# Appendix A. The least-loss number of cascaded L-sections: a wrong optimum and its repair

A matching cascade contains a whole number of L-sections. Section A.2 gives a **wrong** attempt at the least-loss cascade, in which that number is treated as continuous and the two neighbouring integers are not compared. Sections A.3 to A.6 expose the fault, repair it and measure its cost.

## A.1 Model and first-order loss

A source of resistance $R_s$ feeds a load $R_L=rR_s$, with $r>1$, at a single angular frequency $\omega=2\pi f$. Phasors are root-mean-square amplitudes with time dependence $e^{j\omega t}$. The network consists of $n$ lumped L-sections, each with a series inductor on its low-resistance side and a shunt capacitor across its high-resistance side. An inductor $L$ has the series resistance $\omega L/Q_c$, with the same component quality factor $Q_c$ throughout. The capacitors are lossless, and all component values are chosen from the lossless design equations.

Section $k$ transforms the resistance level $R_k$ down to $R_{k-1}$, starting from $R_n=R_L$. The transformation is split equally, so that all sections have the same ratio $\rho=R_k/R_{k-1}$. The source is matched when $R_0=R_s$, that is, when

$$
\rho^{\,n}=r. \tag{A1}
$$

Define the section quality factor by $Q=\omega C_kR_k$. The capacitor in parallel with $R_k$ has the impedance

$$
\frac{R_k}{1+jQ}=\frac{R_k}{1+Q^2}-j\,\frac{QR_k}{1+Q^2}.
$$

Its real part must equal $R_{k-1}$, and the inductor must cancel its imaginary part. Hence

$$
Q=\sqrt{\rho-1},\qquad L_k=\frac{QR_{k-1}}{\omega},\qquad C_k=\frac{Q}{\omega R_k}. \tag{A2}
$$

The same current flows through the inductor's resistance $QR_{k-1}/Q_c$ and through the transformed resistance $R_{k-1}$. To first order in $1/Q_c$, each section therefore dissipates the fraction $Q/Q_c$ of the power it carries. The losses also shift the impedances at order $1/Q_c$. In a matched design this changes the dissipated fraction, and produces a reflected fraction, at order $1/Q_c^2$. The first-order fraction of the available power that fails to reach the load is thus

$$
\Lambda(n)=\frac{nQ}{Q_c}=\frac{n\sqrt{r^{1/n}-1}}{Q_c}. \tag{A3}
$$

This is the leading term of an expansion in $1/Q_c$ at fixed $r$ and $n$, and it is the quantity to be minimised.

The worked case is a rectifier input with $r$ = 100 at $f$ = 900 MHz and $Q_c$ = 50. The rectifier is modelled as a linear resistor. The source resistance is assumed to be 50 Ω, which makes $R_L$ = 5000 Ω. The numbers below belong to this model.

## A.2 The wrong attempt

**The argument in this section is wrong, and so is its answer.**

**Step 1.** Put $x=\ln\rho=(\ln r)/n$. Equation (A3) becomes

$$
\Lambda=\frac{\ln r}{Q_c}\,g(x),\qquad g(x)=\frac{\sqrt{e^x-1}}{x}. \tag{A4}
$$

**Step 2.** The logarithmic derivative of $g$ is

$$
\frac{d\ln g}{dx}=\frac{1}{2(1-e^{-x})}-\frac1x=\frac{x-2(1-e^{-x})}{2x(1-e^{-x})}. \tag{A5}
$$

It vanishes at the positive root of

$$
x=2(1-e^{-x}), \tag{A6}
$$

which is $x_*$ = 1.594. The corresponding ratio is $\rho_*=e^{x_*}$ = 4.92, and the section quality factor is $Q_*=\sqrt{\rho_*-1}$ = 1.98.

**Step 3.** The least-loss network is the one at this stationary point. Each of its sections has the ratio $\rho_*$, the section count is $n_*=(\ln r)/x_*$ = 2.89, and the loss is $\Lambda_*=n_*Q_*/Q_c$ = 11.445 %.

**Step 4.** Sections of ratio $\rho_*$ are added from the rectifier end until they cover the ratio $r$. Since $\rho_*^2<r<\rho_*^3$, three are needed.

**Wrong answer:** the best match uses three sections of ratio 4.92 each and loses 11.445 % of the available power.

## A.3 The symptom

Multiplying the section ratios should return $r$, by (A1). Instead,

$\rho_*^3$ = 119.2, against the required $r$ = 100.

Starting at the rectifier, the resistance levels run from 5000 Ω through 1016 Ω and 206 Ω to 41.9 Ω. The last level misses the source resistance of 50 Ω, so the network reflects power even with lossless components.

For $m$ lossless sections of ratio $\rho_*$, the input resistance satisfies $R_0/R_s=r/\rho_*^m=e^{x_*(n_*-m)}$. The reflection coefficient is then

$$
\Gamma_m=\frac{R_0-R_s}{R_0+R_s}=\tanh\frac{x_*(n_*-m)}{2}. \tag{A7}
$$

Three sections give $\Gamma_3$ = −0.0876 and reflect 0.768 % of the available power. Stopping at two gives $\Gamma_2$ = 0.610 and reflects 37.2 %. Equation (A7) vanishes at $m=n_*$ and nowhere else, so no whole number of these sections matches the source.

The loss account fails as well. Three sections with quality factor $Q_*$ dissipate $3Q_*/Q_c$ = 11.882 % of the entering power to first order, or $(1-\Gamma_3^2)\,3Q_*/Q_c$ = 11.791 % of the available power. The latter exceeds the claimed 11.445 %. The claim counts 2.89 sections, whereas the circuit contains three.

## A.4 The faulty line

The fault is the first sentence of Step 3: “The least-loss network is the one at this stationary point.”

Steps 1 and 2 are correct statements about a function of a real variable. A matched cascade, however, restricts that variable to the discrete set

$$
x\in\left\{\ln r,\ \frac{\ln r}{2},\ \frac{\ln r}{3},\ \dots\right\}.
$$

A minimum over this set need not have a vanishing derivative, and $x_*$ belongs to the set precisely when $n_*$ is an integer. Step 4 inherits the fault: it changes the count from $n_*$ to three while holding the ratio at $\rho_*$, although (A1) ties the two together. The integer has to be chosen first, and the ratio then follows from it.

## A.5 The mended derivation

### Reduction to two candidates

The denominator of (A5) is positive for $x>0$, so the slope of $g$ has the sign of

$$
\varphi(x)=x-2(1-e^{-x}).
$$

This function has $\varphi(0)=0$, $\varphi'(0)=-1$ and $\varphi''(x)=2e^{-x}>0$, and it grows without bound at large $x$. It therefore has a single positive root $x_*$, is negative between zero and that root, and is positive beyond it. Thus $g$ falls to its minimum at $x_*$ and rises afterwards.

Because $x=(\ln r)/n$ decreases monotonically with $n$, the loss $\Lambda(n)$ falls strictly for $n<n_*$ and rises strictly for $n>n_*$. Two consequences follow. First, $\Lambda_*$ is a lower bound on the first-order loss of every matched cascade with equal ratios. Second, any integer below $\lfloor n_*\rfloor$ loses more than $\lfloor n_*\rfloor$, and any integer above $\lceil n_*\rceil$ loses more than $\lceil n_*\rceil$. For $n_*\ge1$ the optimum is therefore

$$
n_{\mathrm{opt}}=\underset{n\in\{\lfloor n_*\rfloor,\ \lceil n_*\rceil\}}{\arg\min}\ n\sqrt{r^{1/n}-1},
\qquad
\rho_{\mathrm{opt}}=r^{1/n_{\mathrm{opt}}}. \tag{A8}
$$

For $n_*<1$ the loss rises over all positive integers, and a single section is best. Since $Q_c$ is a common factor in (A3), it does not affect the choice.

### The rectifier input

With $n_*$ = 2.89, the candidates are two and three sections.

| $n$ | $\rho=r^{1/n}$ | $Q$ | $\Lambda(n)$ (%) |
|---|---|---|---|
| 2 | 10 | 3 | 12.000 |
| 3 | 4.64 | 1.91 | 11.450 |

**Correct answer:** the least first-order loss is 11.450 %, obtained with three sections of ratio 4.64 each. Equation (A2) gives the components at 900 MHz, numbered from the source.

| $k$ | $R_{k-1}$ (Ω) | $L_k$ (nH) | $C_k$ (pF) |
|---|---|---|---|
| 1 | 50 | 16.9 | 1.45 |
| 2 | 232 | 78.3 | 0.313 |
| 3 | 1080 | 364 | 0.0675 |

### Why rounding does not replace the comparison

The comparison of neighbours can be carried out for general $r$. Put $u=r^{1/[n(n+1)]}>1$, so that $r^{1/n}=u^{n+1}$ and $r^{1/(n+1)}=u^n$. Then

$$
\begin{aligned}
Q_c^2\left[\Lambda(n)^2-\Lambda(n+1)^2\right]
&=n^2(u^{n+1}-1)-(n+1)^2(u^n-1)\\
&=(u-1)\,u^n\left[n^2-(2n+1)\sum_{k=1}^{n}u^{-k}\right].
\end{aligned} \tag{A9}
$$

The last bracket increases monotonically from $-n(n+1)$ at $u=1$ towards $n^2$ at large $u$. It has a single zero $u_n$, which defines a threshold $r_n=u_n^{\,n(n+1)}$. Above this threshold, $n+1$ sections lose less than $n$. For $n=1$, 2 and 3 the zeros satisfy, respectively,

$$
u-3=0,\qquad 4u^2-5u-5=0,\qquad 9u^3-7u^2-7u-7=0.
$$

Rounding $n_*$ to the nearest integer would switch the count at $r=\exp[(n+\tfrac12)x_*]$ instead.

| Change of count | Threshold $r_n$ | Switch point of rounding |
|---|---|---|
| 1 to 2 | 9 | 10.9 |
| 2 to 3 | 47.9 | 53.7 |
| 3 to 4 | 244 | 264 |

In each row the threshold lies below the switch point, and between the two values rounding selects one section too few. For example, $r$ = 10 gives $n_*$ = 1.44, which rounds to one. At the same $Q_c$, one section then loses 6 % and two sections lose 5.88 %.

Three sections are optimal for $r_2<r<r_3$, an interval that contains the rectifier case. The wrong attempt thus arrived at the right count without establishing it, and attached to it a wrong ratio and an unattainable loss.

How close does a whole number of sections come to the bound $\Lambda_*$ as the resistance ratio changes? The figure shows the relative excess $\Lambda(n)/\Lambda_*-1$, which is independent of $Q_c$, against $r$ for matched cascades of two, three and four sections. The three-section curve is the lowest between its crossings with the others at $r_2$ = 47.9 and $r_3$ = 244, but it reaches the bound only at $r=\rho_*^3$ = 119.2, somewhat above the rectifier's $r$ = 100.

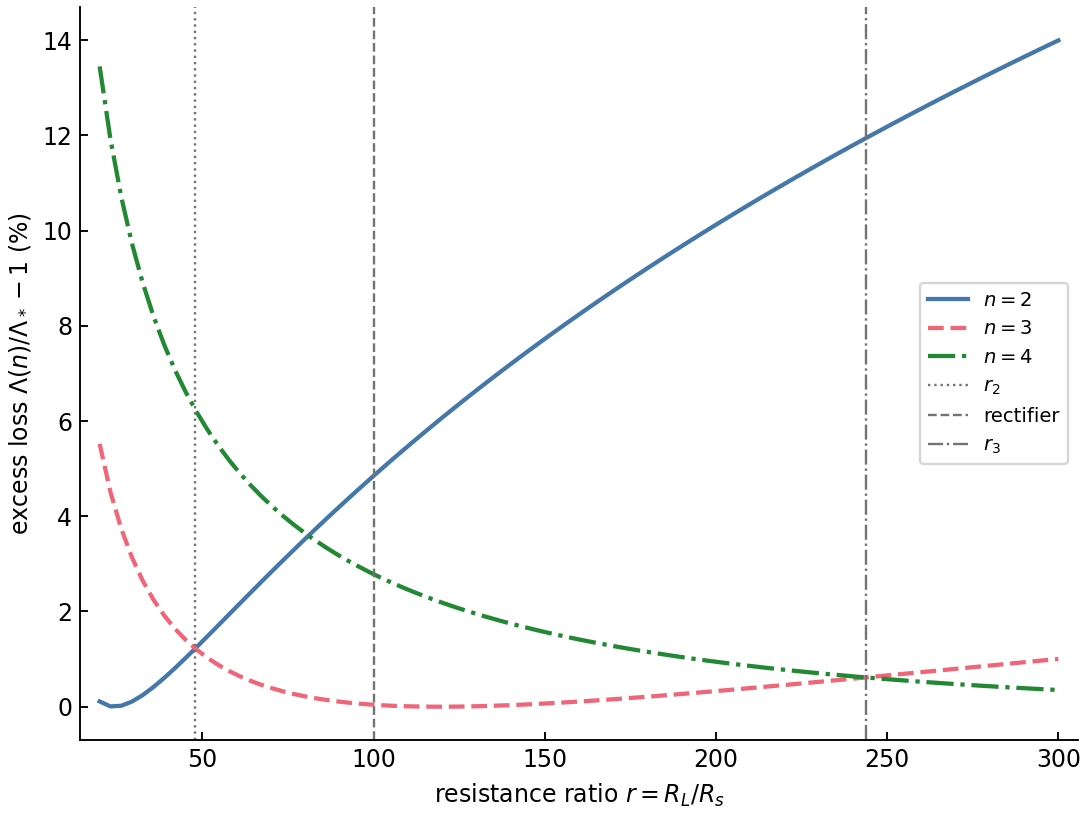

## A.6 Size of the error

### The quoted loss and the quoted ratio

At the root of (A6), $1-e^{-x_*}=x_*/2$. Differentiating (A5) and inserting this relation gives $(\ln g)''=(x_*-1)/x_*^2$ at $x_*$. With $x/x_*=n_*/n$, the Taylor expansion about the minimum is

$$
\frac{\Lambda(n)}{\Lambda_*}-1=\frac{x_*-1}{2}\left(\frac{n_*}{n}-1\right)^2+O\!\left[\left(\frac{n_*}{n}-1\right)^3\right]. \tag{A10}
$$

For $n=3$ the quadratic term is 0.0401 %, and direct evaluation of (A3) gives a relative excess of 0.0410 %. The quoted loss is close to the correct one because its error is of second order in $n-n_*$.

The error in the total transformation, $\rho_*^n/r-1=e^{x_*(n-n_*)}-1$, is of first order in $n-n_*$. The ratio per section is too large by 6.03 %, and the total ratio by 19.2 %. Per unit of power entering each network, the first-order dissipation of the wrong network exceeds that of the correct one by the relative amount $Q_*/Q-1$ = 3.77 %.

Truncating $n_*$ to two without comparing, and then setting the ratio by (A1), would restore the match. It would raise the first-order loss by a relative 4.81 % above the optimum.

### The delivered power

Dissipation and reflection can be combined by solving the model circuit without expanding in $1/Q_c$. Let $V_k$ be the voltage at level $k$ and $I_k$ the current flowing from there towards the load. Kirchhoff's laws give

$$
I_{k-1}=I_k+j\omega C_kV_k,\qquad
V_{k-1}=V_k+\omega L_k\left(j+\frac{1}{Q_c}\right)I_{k-1}.
$$

In the variables $v_k=V_k/\sqrt{R_k}$ and $i_k=I_k\sqrt{R_k}$, and with (A2), every section has the same chain matrix:

$$
\begin{pmatrix}v_{k-1}\\ i_{k-1}\end{pmatrix}
=M\begin{pmatrix}v_k\\ i_k\end{pmatrix},\qquad
M=\frac{1}{\sqrt\rho}
\begin{pmatrix}1+jQ^2/Q_c & jQ+Q/Q_c\\ jQ & 1\end{pmatrix}. \tag{A11}
$$

The load imposes $v_n=i_n$. Setting both to 1 normalises the delivered power to unity, and $n$ applications of $M$ give $v_0$ and $i_0$. With $s=R_s/R_0=\rho^n/r$, the source voltage is $\sqrt{R_0}\,(v_0+s\,i_0)$ and the available power is $|v_0+s\,i_0|^2/(4s)$. The transducer gain, defined as delivered over available power, is therefore

$$
G_T=\frac{4s}{|v_0+s\,i_0|^2}. \tag{A12}
$$

| Design | $\rho$ | $s$ | $nQ/Q_c$ (%) | $1-G_T$ (%) |
|---|---|---|---|---|
| Two sections, obeying (A1) | 10 | 1 | 12 | 11.3 |
| **Three sections, obeying (A1)** | 4.64 | 1 | 11.4 | 10.8 |
| Four sections, obeying (A1) | 3.16 | 1 | 11.8 | 11.1 |
| Three sections of ratio $\rho_*$ (wrong) | 4.92 | 1.19 | 11.9 | 11.8 |

Among these four networks, the three-section design of (A8) delivers the most power and the wrong design delivers the least. The rectifier receives 88.17 % of the available power from the wrong network and 89.19 % from the correct one. The slip costs 1.02 percentage points of the available power, or 0.050 dB.